# Multipole polarisabilities of the quantum Drude oscillator: a worked problem

## Problem

**Model.** A quantum Drude oscillator is a spinless particle of charge $q$ and mass $m$, bound by an isotropic spring of angular frequency $\omega_0$ to a core of charge $-q$ that is fixed at the origin. The spring is the whole interaction between particle and core, so that

$$
H_0=-\frac{\hbar^2}{2m}\nabla^2+\frac12 m\omega_0^2r^2 . \tag{1}
$$

The motion is non-relativistic and undamped, and the unperturbed oscillator is in its ground state $\psi_0$, of energy $E_0$. We use SI units, write $e>0$ for the elementary charge and $m_e$ for the electron mass, and choose $q<0$.

**Conventions.** An external field of rank $L=1,2,3,\dots$ is described by the potential $\phi=-F_L\,r^LP_L(\cos\theta)\cos\omega t$, where $P_L$ is a Legendre polynomial and $\theta$ is measured from the $z$ axis. The coupling is taken to be electrostatic at each instant. The amplitude $F_L$ has the unit $\mathrm{V\,m^{-L}}$, and $F_1$ is the amplitude of a uniform field along $z$. Since $\phi$ vanishes at the core, the perturbation is

$$
V(t)=-F_L\,Q_L\cos\omega t,\qquad Q_L=q\,r^LP_L(\cos\theta). \tag{2}
$$

The $2^L$-pole polarisability $\alpha_L(\omega)$ is defined by the part of the induced moment that is of first order in $F_L$ and oscillates with the drive:

$$
\langle Q_L\rangle_t=\alpha_L(\omega)\,F_L\cos\omega t . \tag{3}
$$

For $L\ge3$ the sum of the spring potential and a static perturbation of the form (2) is unbounded below, so $\alpha_L$ is understood as a coefficient of perturbation theory. The symbol $\alpha_L$ without an argument means the static value $\alpha_L(0)$. Its unit is $\mathrm{C^2\,m^{2L}\,J^{-1}}$, and the reduced polarisability $\bar\alpha_L=\alpha_L/(4\pi\varepsilon_0)$ has the dimension of a length to the power $2L+1$.

**Data.** The oscillator is to represent a model alkali atom with the following assumed, round parameters. All numerical results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Static dipole polarisability $\bar\alpha_1$ | 160 $a_0^3$ |
| Static quadrupole polarisability $\bar\alpha_2$ | 1900 $a_0^5$ |
| Photon energy $E_{\rm res}$ of the resonance line (the lowest dipole transition) | 2.1 eV |

The constants needed are the Bohr radius $a_0$ = 5.292 × 10⁻¹¹ m, $\hbar$ = 1.055 × 10⁻³⁴ J s, $e$ = 1.602 × 10⁻¹⁹ C, $m_e$ = 9.109 × 10⁻³¹ kg and $4\pi\varepsilon_0$ = 1.113 × 10⁻¹⁰ C² J⁻¹ m⁻¹.

**Tasks.**

(a) Show that $Q_L\psi_0$ is an eigenfunction of $H_0$, and find its energy and its norm.

(b) Derive $\alpha_L(\omega)$ and its static limit. Show that $\alpha_1\alpha_3/\alpha_2^2$ is independent of $q$, $m$ and $\omega_0$.

(c) Check the result against the energy-weighted sum rule, and against the ground-state energy in a static field of rank 2.

(d) Fit $\omega_0$, $m$ and $q$ to the data, and find the oscillator strength of the resonance line.

(e) Predict $\bar\alpha_3$ and $\bar\alpha_4$. For $L=1$ to $4$, give the position of the pole and the polarisability at the photon energy $\hbar\omega$ = 1.2 eV.

(f) For a static uniform field $F$ = 1 V/nm, find the energy shift and the induced dipole and quadrupole moments. Find the second hyperpolarisability $\gamma$, and decide whether its value follows from the form of $\alpha_1(\omega)$.

## Solution

### (a) The state reached by a multipole operator

The ground state of (1) is a product of three one-dimensional Gaussians,

$$
\psi_0=(2\pi\sigma^2)^{-3/4}\exp\!\left(-\frac{r^2}{4\sigma^2}\right),\qquad \sigma^2=\frac{\hbar}{2m\omega_0},\qquad E_0=\frac32\hbar\omega_0 , \tag{4}
$$

where $\sigma^2$ is the variance of each Cartesian coordinate. Its gradient is $\nabla\psi_0=-\mathbf r\,\psi_0/(2\sigma^2)$. For a smooth function $S(\mathbf r)$, the product rule and $H_0\psi_0=E_0\psi_0$ give

$$
(H_0-E_0)\,S\psi_0=-\frac{\hbar^2}{2m}\left(\psi_0\nabla^2S+2\nabla S\cdot\nabla\psi_0\right)
=\left(-\frac{\hbar^2}{2m}\nabla^2S+\hbar\omega_0\,\mathbf r\cdot\nabla S\right)\psi_0 ,
$$

where the last step uses $\hbar^2/(2m\sigma^2)=\hbar\omega_0$.

Now take $S=r^LP_L(\cos\theta)$. The radial part of the Laplacian gives $L(L+1)S/r^2$ and the angular part gives $-L(L+1)S/r^2$, so $\nabla^2S=0$. Since $S$ is homogeneous of degree $L$, we also have $\mathbf r\cdot\nabla S=LS$. The function $\chi_L=Q_L\psi_0$ therefore satisfies

$$
(H_0-E_0)\,\chi_L=L\hbar\omega_0\,\chi_L . \tag{5}
$$

It is an eigenfunction with excitation energy $L\hbar\omega_0$. Eigenfunctions of different energy are orthogonal, so $\langle n|Q_L|0\rangle=\langle n|\chi_L\rangle$ vanishes for every eigenstate $|n\rangle$ outside this level. In particular $\langle0|Q_L|0\rangle=0$: the oscillator has no permanent moment of rank $L\ge1$.

The squared norm $M_L=\langle\chi_L|\chi_L\rangle=\langle0|Q_L^2|0\rangle$ factorises into an angular and a radial average. The average of $P_L^2$ over the sphere is $1/(2L+1)$. With the substitution $s=r^2/(2\sigma^2)$, the radial average becomes a ratio of gamma functions:

$$
\langle r^{2L}\rangle=\frac{\int_0^\infty r^{2L+2}e^{-r^2/2\sigma^2}\,dr}{\int_0^\infty r^{2}e^{-r^2/2\sigma^2}\,dr}
=(2\sigma^2)^L\,\frac{\Gamma(L+\tfrac32)}{\Gamma(\tfrac32)}=(2L+1)!!\;\sigma^{2L}. \tag{6}
$$

Here $(2L+1)!!=1\cdot3\cdots(2L+1)$. The angular average cancels the last factor of this product, which leaves

$$
M_L=q^2\,(2L-1)!!\;\sigma^{2L}. \tag{7}
$$

### (b) Dynamic and static polarisabilities

The perturbation (2) turns $\psi_0$ into a multiple of $\chi_L$, and by (5) $H_0$ turns $\chi_L$ into a multiple of itself. To first order in $F_L$ the Schrödinger equation $i\hbar\,\partial_t\Psi=(H_0+V)\Psi$ is therefore solved by

$$
\Psi(t)=e^{-iE_0t/\hbar}\left[\psi_0+b(t)\,\chi_L\right],
$$

with an amplitude $b$ of first order. The product $bV$ is of second order and is dropped. Each remaining term is proportional to $\chi_L$, and the coefficients obey

$$
i\hbar\,\dot b=L\hbar\omega_0\,b-F_L\cos\omega t .
$$

For $\omega\ne\pm L\omega_0$, the solution that oscillates with the drive is

$$
b(t)=\frac{F_L}{2\hbar}\left[\frac{e^{-i\omega t}}{L\omega_0-\omega}+\frac{e^{i\omega t}}{L\omega_0+\omega}\right].
$$

Because $\chi_L$ is orthogonal to $\psi_0$, the norm of $\Psi$ is unchanged at first order. The induced moment is then

$$
\langle Q_L\rangle_t=(b+b^*)\,M_L=\frac{2L\omega_0M_L}{\hbar\,(L^2\omega_0^2-\omega^2)}\,F_L\cos\omega t .
$$

Comparison with the definition (3) gives

$$
\alpha_L(\omega)=\frac{\alpha_L}{1-\omega^2/(L\omega_0)^2},\qquad \alpha_L=\frac{2M_L}{L\hbar\omega_0}. \tag{8}
$$

As a function of $\omega^2$, the polarisability of rank $L$ has a single pole, which lies at the frequency $L\omega_0$. To express the static value through the parameters, insert (7) and use $2\sigma^2/(\hbar\omega_0)=1/(m\omega_0^2)$:

$$
\boxed{\;\alpha_L=\frac{q^2}{m\omega_0^2}\,\frac{(2L-1)!!}{L}\left(\frac{\hbar}{2m\omega_0}\right)^{L-1}\;} \tag{9}
$$

The spring constant $m\omega_0^2$ has the unit $\mathrm{J\,m^{-2}}$, so the first factor has the unit $\mathrm{C^2\,m^2\,J^{-1}}$. The last factor supplies $\mathrm{m^{2L-2}}$, and the product has the unit $\mathrm{C^2\,m^{2L}\,J^{-1}}$ required by (3). The first four members of the series are

$$
\alpha_1=\frac{q^2}{m\omega_0^2},\qquad
\alpha_2=\frac32\,\alpha_1\sigma^2,\qquad
\alpha_3=5\,\alpha_1\sigma^4,\qquad
\alpha_4=\frac{105}{4}\,\alpha_1\sigma^6 . \tag{10}
$$

The dipole polarisability does not contain $\hbar$. The higher ones are proportional to powers of the zero-point variance $\sigma^2$, and they vanish in the limit $\hbar\to0$ at fixed $q$, $m$ and $\omega_0$.

In the combination $\alpha_{L-1}\alpha_{L+1}/\alpha_L^2$, with $L\ge2$, both $\alpha_1$ and the powers of $\sigma$ cancel. The double factorials leave $(2L+1)/(2L-1)$, and the denominators of (9) leave $L^2/(L^2-1)$. Thus

$$
\frac{\alpha_{L-1}\,\alpha_{L+1}}{\alpha_L^2}=\frac{(2L+1)\,L^2}{(2L-1)(L^2-1)},
\qquad\text{and for }L=2\qquad
\boxed{\;\frac{\alpha_1\alpha_3}{\alpha_2^2}=\frac{20}{9}\;} \tag{11}
$$

The factors $4\pi\varepsilon_0$ cancel as well, so the same relations hold for the $\bar\alpha_L$. It follows that no choice of $q$, $m$ and $\omega_0$ reproduces three target values $\alpha_1$, $\alpha_2$, $\alpha_3$ whose ratio differs from $20/9$.

### (c) Two checks

**Sum rule.** For a particle in a local potential and a real operator $Q_L$ that is a function of position, the energy-weighted sum rule reads

$$
\sum_n(E_n-E_0)\,|\langle n|Q_L|0\rangle|^2=\frac12\langle0|[Q_L,[H_0,Q_L]]|0\rangle=\frac{\hbar^2}{2m}\left\langle|\nabla Q_L|^2\right\rangle .
$$

With $u=\cos\theta$, the radial and polar components of the gradient give

$$
|\nabla Q_L|^2=q^2r^{2L-2}\left[L^2P_L(u)^2+(1-u^2)P_L'(u)^2\right].
$$

An integration by parts with Legendre's equation shows that the second term in the bracket has the angular average $L(L+1)/(2L+1)$. The first has the average $L^2/(2L+1)$, and the two add up to $L$. Taking $\langle r^{2L-2}\rangle$ from (6), we find

$$
\frac{\hbar^2}{2m}\left\langle|\nabla Q_L|^2\right\rangle=\frac{\hbar^2q^2}{2m}\,L\,(2L-1)!!\;\sigma^{2L-2}=L\hbar\omega_0\,M_L .
$$

The right-hand side is the contribution of the level at $L\hbar\omega_0$ to the sum. That level exhausts the sum rule, and since no term of the sum is negative, no other excited level contributes. This agrees with the single pole in (8).

**Static field of rank 2.** For $L=2$ and $\omega=0$ the perturbation is $V=-qF_2\left[z^2-\tfrac12(x^2+y^2)\right]$. The Hamiltonian remains a sum of three harmonic oscillators, with

$$
\omega_z^2=\omega_0^2(1-2\eta),\qquad \omega_x^2=\omega_y^2=\omega_0^2(1+\eta),\qquad \eta=\frac{qF_2}{m\omega_0^2}.
$$

For $-1<\eta<\tfrac12$ all three frequencies are real and positive, and the ground-state energy is

$$
E=\frac{\hbar\omega_0}{2}\left(\sqrt{1-2\eta}+2\sqrt{1+\eta}\right)=\frac32\hbar\omega_0-\frac38\hbar\omega_0\,\eta^2+O(\eta^3).
$$

By the Hellmann–Feynman theorem $\langle Q_2\rangle=-\partial E/\partial F_2$, so the quadratic term equals $-\tfrac12\alpha_2F_2^2$. This gives $\alpha_2=3\hbar q^2/(4m^2\omega_0^3)$, which is (9) for $L=2$.

### (d) Fitting the three parameters

By (9), the static polarisabilities depend on the three parameters through the two combinations $\alpha_1$ and $\sigma^2$. For any $\lambda>0$, both are unchanged by the replacement

$$
(q^2,\;m,\;\omega_0)\to(\lambda q^2,\;m/\lambda,\;\lambda\omega_0).
$$

Static polarisabilities therefore cannot fix all three parameters, however many ranks are supplied. The resonance line removes this freedom, because the pole of $\alpha_1(\omega)$ lies at $\omega_0$. Solving the first two relations of (10) for $m$ and $q^2$ then gives

$$
\omega_0=\frac{E_{\rm res}}{\hbar},\qquad
\sigma^2=\frac23\,\frac{\bar\alpha_2}{\bar\alpha_1},\qquad
m=\frac{\hbar}{2\omega_0\sigma^2},\qquad
q^2=m\omega_0^2\,\alpha_1 . \tag{12}
$$

**Data in SI units.** Multiplication by $4\pi\varepsilon_0$ converts the reduced polarisabilities:

- $\bar\alpha_1$ = 2.371 × 10⁻²⁹ m³, so $\alpha_1$ = 2.638 × 10⁻³⁹ C² m² J⁻¹;
- $\bar\alpha_2$ = 7.884 × 10⁻⁴⁹ m⁵, so $\alpha_2$ = 8.772 × 10⁻⁵⁹ C² m⁴ J⁻¹.

**Frequency.** The first relation of (12) gives

$\omega_0$ = (3.365 × 10⁻¹⁹ J)/(1.055 × 10⁻³⁴ J s) = 3.190 × 10¹⁵ s⁻¹.

**Width.** The ratio of the two polarisabilities gives

$\sigma^2$ = (2/3) × (1900 $a_0^5$)/(160 $a_0^3$) = 7.917 $a_0^2$ = 2.217 × 10⁻²⁰ m².

Hence $\sigma$ = 1.49 Å, and by (6) the root-mean-square distance of the particle from the core is $\sqrt3\,\sigma$ = 2.58 Å.

**Mass.** With $\mathrm{J\,s^2\,m^{-2}}=\mathrm{kg}$,

$m$ = (1.055 × 10⁻³⁴ J s)/(2 × 3.190 × 10¹⁵ s⁻¹ × 2.217 × 10⁻²⁰ m²) = 7.46 × 10⁻³¹ kg = 0.818 $m_e$.

**Charge.** The spring constant is $m\omega_0^2$ = 7.588 J m⁻², so

$q^2$ = (7.588 J m⁻²) × (2.638 × 10⁻³⁹ C² m² J⁻¹) = 2.002 × 10⁻³⁸ C².

The polarisabilities contain $q^2$ and leave the sign of $q$ open. With the sign chosen in the statement, $q$ = −1.41 × 10⁻¹⁹ C = −0.883 $e$.

**Oscillator strength.** We define the oscillator strength of the resonance line, summed over the three degenerate upper states, as $f=2m_e\omega_0M_1/(\hbar e^2)$. With $M_1=q^2\sigma^2$ from (7), this becomes

$$
f=\frac{q^2/e^2}{m/m_e}=\frac{m_e\omega_0^2\,\alpha_1}{e^2}. \tag{13}
$$

The second form shows that $f$ is fixed by $\alpha_1$ and the resonance energy, independently of $\alpha_2$. Both forms give $f$ = 0.953.

### (e) Predictions of the fitted oscillator

Inserting $\sigma^2$ from (12) into (10) expresses the next two polarisabilities through the data:

$$
\bar\alpha_3=\frac{20}{9}\,\frac{\bar\alpha_2^{\,2}}{\bar\alpha_1},\qquad
\bar\alpha_4=\frac{70}{9}\,\frac{\bar\alpha_2^{\,3}}{\bar\alpha_1^{\,2}} . \tag{14}
$$

The resonance energy has dropped out, as the scaling argument of part (d) requires. Numerically,

$\bar\alpha_3$ = (20/9) × (1900 $a_0^5$)²/(160 $a_0^3$) = 5.01 × 10⁴ $a_0^7$,

$\bar\alpha_4$ = (70/9) × (1900 $a_0^5$)³/(160 $a_0^3$)² = 2.08 × 10⁶ $a_0^9$.

At the photon energy 1.2 eV the frequency ratio is $\omega/\omega_0$ = 0.571. Equation (8) then gives the following values.

| $L$ | Pole $L\hbar\omega_0$ (eV) | $\bar\alpha_L(0)$ in $a_0^{2L+1}$ | $\alpha_L(\omega)/\alpha_L(0)$ | $\bar\alpha_L(\omega)$ in $a_0^{2L+1}$ |
|---|---|---|---|---|
| 1 | 2.1 | 160 | 1.48 | 238 |
| 2 | 4.20 | 1900 | 1.09 | 2070 |
| 3 | 6.30 | 5.01 × 10⁴ | 1.04 | 5.20 × 10⁴ |
| 4 | 8.40 | 2.08 × 10⁶ | 1.02 | 2.13 × 10⁶ |

The drive lies below the lowest pole, so each dynamic polarisability exceeds its static value. The ratio decreases with $L$ because the pole moves away from the driving frequency as the rank increases.

The dipole response rises ever more steeply with the photon energy, while the higher ranks, whose poles lie at $L\hbar\omega_0$, stay much closer to their static values. The figure shows the ratio $\alpha_L(\omega)/\alpha_L(0)$ from (8) for $L=1$ to $4$, over a range that ends below the lowest pole at $\hbar\omega_0$ = 2.1 eV. The vertical line marks the drive at 1.2 eV, where the curves take the values in the table.

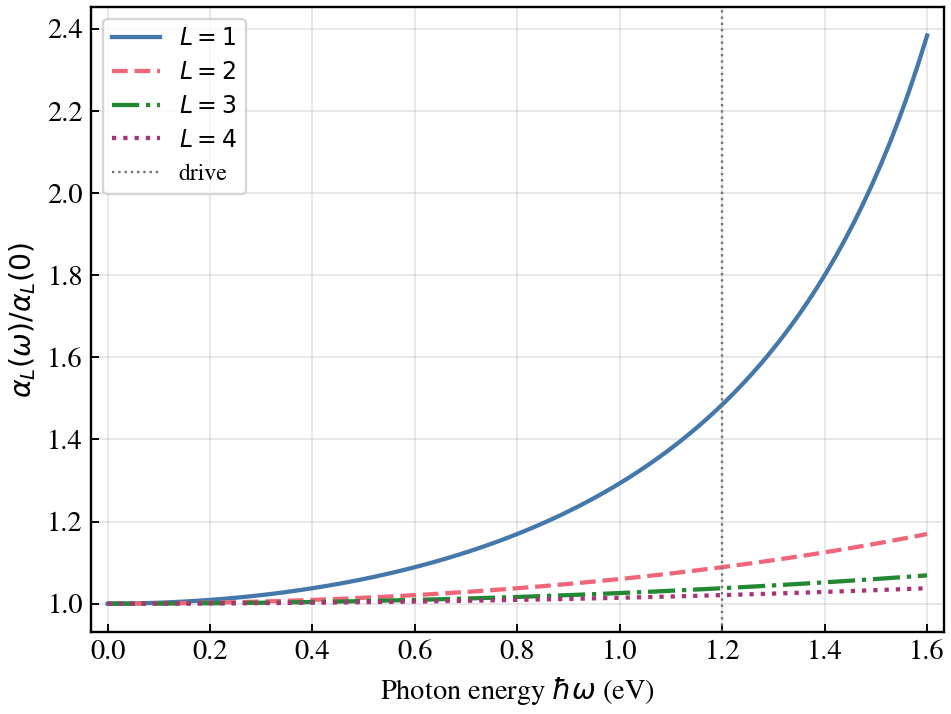

### (f) Uniform field and hyperpolarisability

For a static uniform field $F$ along $z$, the dipole hyperpolarisabilities $\beta$ and $\gamma$ are defined by the expansion of the ground-state energy,

$$
E(F)=E_0-\frac12\alpha_1F^2-\frac16\beta F^3-\frac1{24}\gamma F^4-\dots \tag{15}
$$

The perturbation is $-qFz$, and it can be absorbed into the spring potential by completing the square:

$$
\frac12m\omega_0^2z^2-qFz=\frac12m\omega_0^2(z-d)^2-\frac{q^2F^2}{2m\omega_0^2},\qquad d=\frac{qF}{m\omega_0^2}.
$$

The Hamiltonian is that of the original oscillator, translated by $d$ along $z$ and lowered by a constant. For any field strength its ground state is the Gaussian (4) centred at $z=d$, with energy

$$
E(F)=E_0-\frac12\alpha_1F^2 . \tag{16}
$$

Comparison with (15) gives

$$
\boxed{\;\beta=0,\qquad\gamma=0\;}
$$

and the coefficients of all higher powers of $F$ vanish too.

In the translated state $\langle z\rangle=d$, $\langle z^2\rangle=d^2+\sigma^2$ and $\langle x^2\rangle=\langle y^2\rangle=\sigma^2$. The moments about the core are therefore

$$
\langle Q_1\rangle=qd=\alpha_1F,\qquad
\langle Q_2\rangle=q\left\langle z^2-\tfrac12(x^2+y^2)\right\rangle=qd^2=\frac{\alpha_1^2F^2}{q}. \tag{17}
$$

The dipole moment is linear in the field, whereas the quadrupole moment is quadratic in it and has the sign of $q$. For $F$ = 1.00 × 10⁹ V m⁻¹, and with $\mathrm{C\,V}=\mathrm J$, the results are:

- displacement: $d$ = (−1.41 × 10⁻¹⁹ C) × (1.00 × 10⁹ V m⁻¹)/(7.59 J m⁻²) = −1.86 × 10⁻¹¹ m, directed against the field;
- dipole moment: $\langle Q_1\rangle$ = 2.64 × 10⁻³⁰ C m = 0.311 $ea_0$;
- quadrupole moment: $\langle Q_2\rangle$ = −4.92 × 10⁻⁴¹ C m² = −0.110 $ea_0^2$;
- energy shift: $E-E_0$ = −1.32 × 10⁻²¹ J = −8.23 meV.

To see whether $\gamma=0$ follows from the form of $\alpha_1(\omega)$, we evaluate the fourth-order energy by Rayleigh–Schrödinger theory. For a perturbation with $V_{00}=0$, and with $\Delta_k=E_k-E_0$, it is

$$
E^{(4)}=-\sum_{k,l,n\ne0}\frac{V_{0k}V_{kl}V_{ln}V_{n0}}{\Delta_k\Delta_l\Delta_n}
+\sum_{k\ne0}\frac{|V_{0k}|^2}{\Delta_k}\sum_{n\ne0}\frac{|V_{0n}|^2}{\Delta_n^2}.
$$

The field acts on the motion along $z$, whose states we label by their number of quanta. The non-zero matrix elements of $z$ are $\langle n+1|z|n\rangle=\sigma\sqrt{n+1}$ and their transposes. The triple sum thus reduces to the path $0\to1\to2\to1\to0$, and each single sum reduces to its term with one quantum:

$$
E^{(4)}=-\frac{(qF)^4\,\sigma^2\cdot2\sigma^2}{\hbar\omega_0\cdot2\hbar\omega_0\cdot\hbar\omega_0}+\frac{(qF\sigma)^2}{\hbar\omega_0}\,\frac{(qF\sigma)^2}{(\hbar\omega_0)^2}=0 .
$$

This confirms (16) at fourth order. Since $\gamma=-24E^{(4)}/F^4$ and $\alpha_1=2q^2\sigma^2/(\hbar\omega_0)$, the two terms contribute $+\gamma_*$ and $-\gamma_*$ to the hyperpolarisability, where

$$
\gamma_*=\frac{24\,q^4\sigma^4}{(\hbar\omega_0)^3}=\frac{6\,\alpha_1^2}{\hbar\omega_0}. \tag{18}
$$

For the fitted oscillator,

$\gamma_*$ = 6 × (2.638 × 10⁻³⁹ C² m² J⁻¹)²/(3.365 × 10⁻¹⁹ J) = 1.24 × 10⁻⁵⁸ C⁴ m⁴ J⁻³.

Now restrict the motion along $z$ to the states $n=0$ and $n=1$. The resulting two-level system has the same $\alpha_1(\omega)$ as the oscillator, because the first-order solution of part (b) lies within these two states. It lacks the path through $n=2$, so its hyperpolarisability is $-\gamma_*$, and in the given field its fourth-order energy is $\gamma_*F^4/24$ = 0.0323 meV instead of zero. A single pole in $\alpha_1(\omega)$ therefore does not imply $\gamma=0$. In the Drude oscillator $\gamma$ vanishes because the path through the second excited level contributes $+\gamma_*$ and cancels the two-level term.